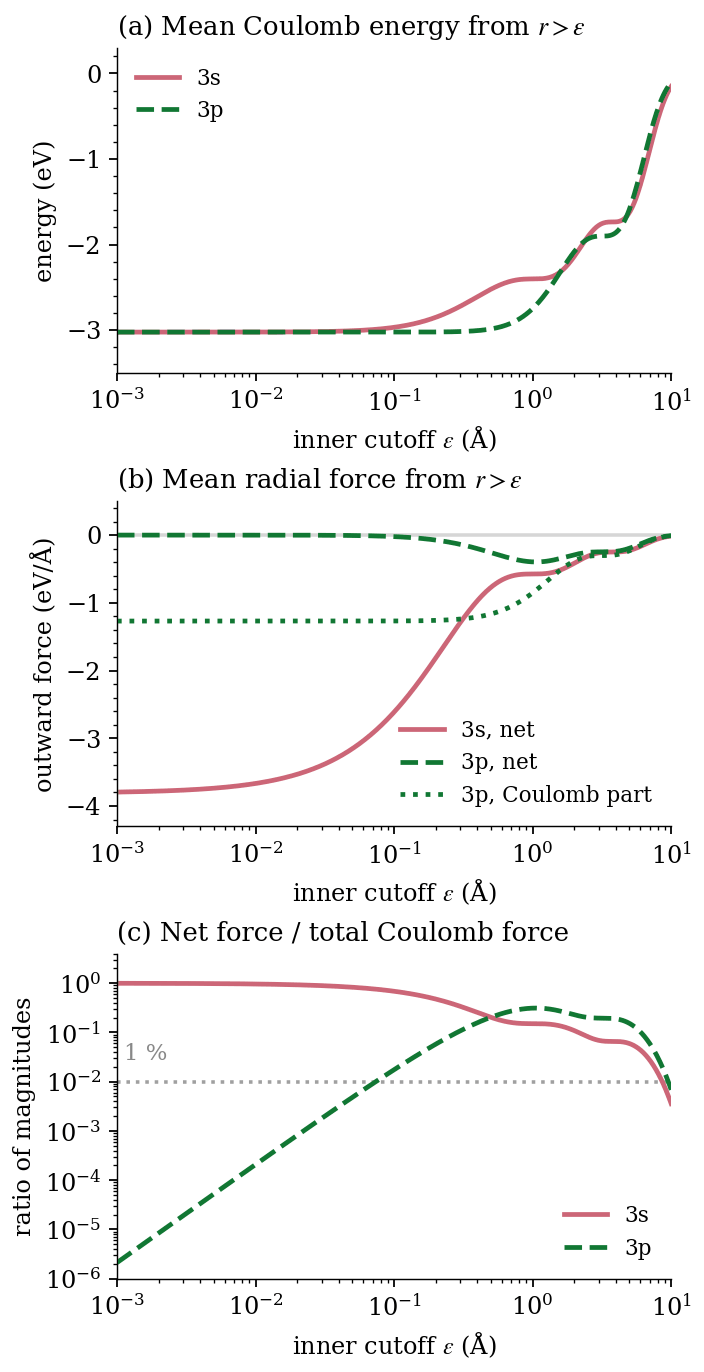

How close to the nucleus must we follow an electron to get an average right? The answer depends on what is averaged. The figure compares two excited states of hydrogen, 3s and 3p, calculated without relativity for a fixed, point-like nucleus. Each average counts only distances $r$ greater than a cutoff $\varepsilon$. Moving left along a curve lets in more of the region near the nucleus.

Begin with the Coulomb energy in panel (a). At $\varepsilon = 0.1$ Å, both curves have almost reached their common final level. For 3s, the innermost tenth of an ångström still holds back about 0.05 eV out of 3.0 eV, or roughly 2 %. For 3p the loss is too small to see.

Now follow the solid 3s curve in panel (b) at the same cutoff. It is still falling steeply, and panel (c) shows what fraction of the final force has been collected by then. The small region that hardly matters for the energy supplies nearly a third of the force.

The reason is a competition of powers. Near the nucleus, the 3s probability density is almost constant, so a thin shell of radius $r$ holds a probability proportional to $r^2$. The Coulomb force grows as $1/r^2$, and the two factors cancel: shells of equal thickness contribute equally, however small they are. The missing fraction of the force therefore shrinks only in proportion to $\varepsilon$. For 3s it is close to $2\varepsilon/a_0$ at small $\varepsilon$, where $a_0 = 0.529$ Å is the Bohr radius. An error below 1 % requires

$$\varepsilon < 0.005\,a_0 \approx 0.003\ \text{Å}.$$

The 3p electron has angular momentum, which adds an outward centrifugal force to the radial motion. In panel (b), this force is the vertical gap between the dotted and dashed green curves. At the far left it cancels the whole Coulomb attraction. To see how soon the cancellation becomes good, find the left-hand crossing of the dashed curve with the 1 % line in panel (c). That cutoff is more than twenty times larger than the one just found for 3s. Further left, each tenfold reduction of $\varepsilon$ cuts the imbalance about a hundredfold: it shrinks as $\varepsilon^2$.

The 3s state has no centrifugal force, and its net force settles at a large inward value. Yet the state is stationary. The balance comes from the point $r = 0$ itself. The radial function $u(r)$, whose square gives the probability per unit distance, must vanish there, and this condition acts like a wall that pushes outward. No cutoff average contains that push, however small $\varepsilon$ becomes. For 3p the corresponding wall term is zero.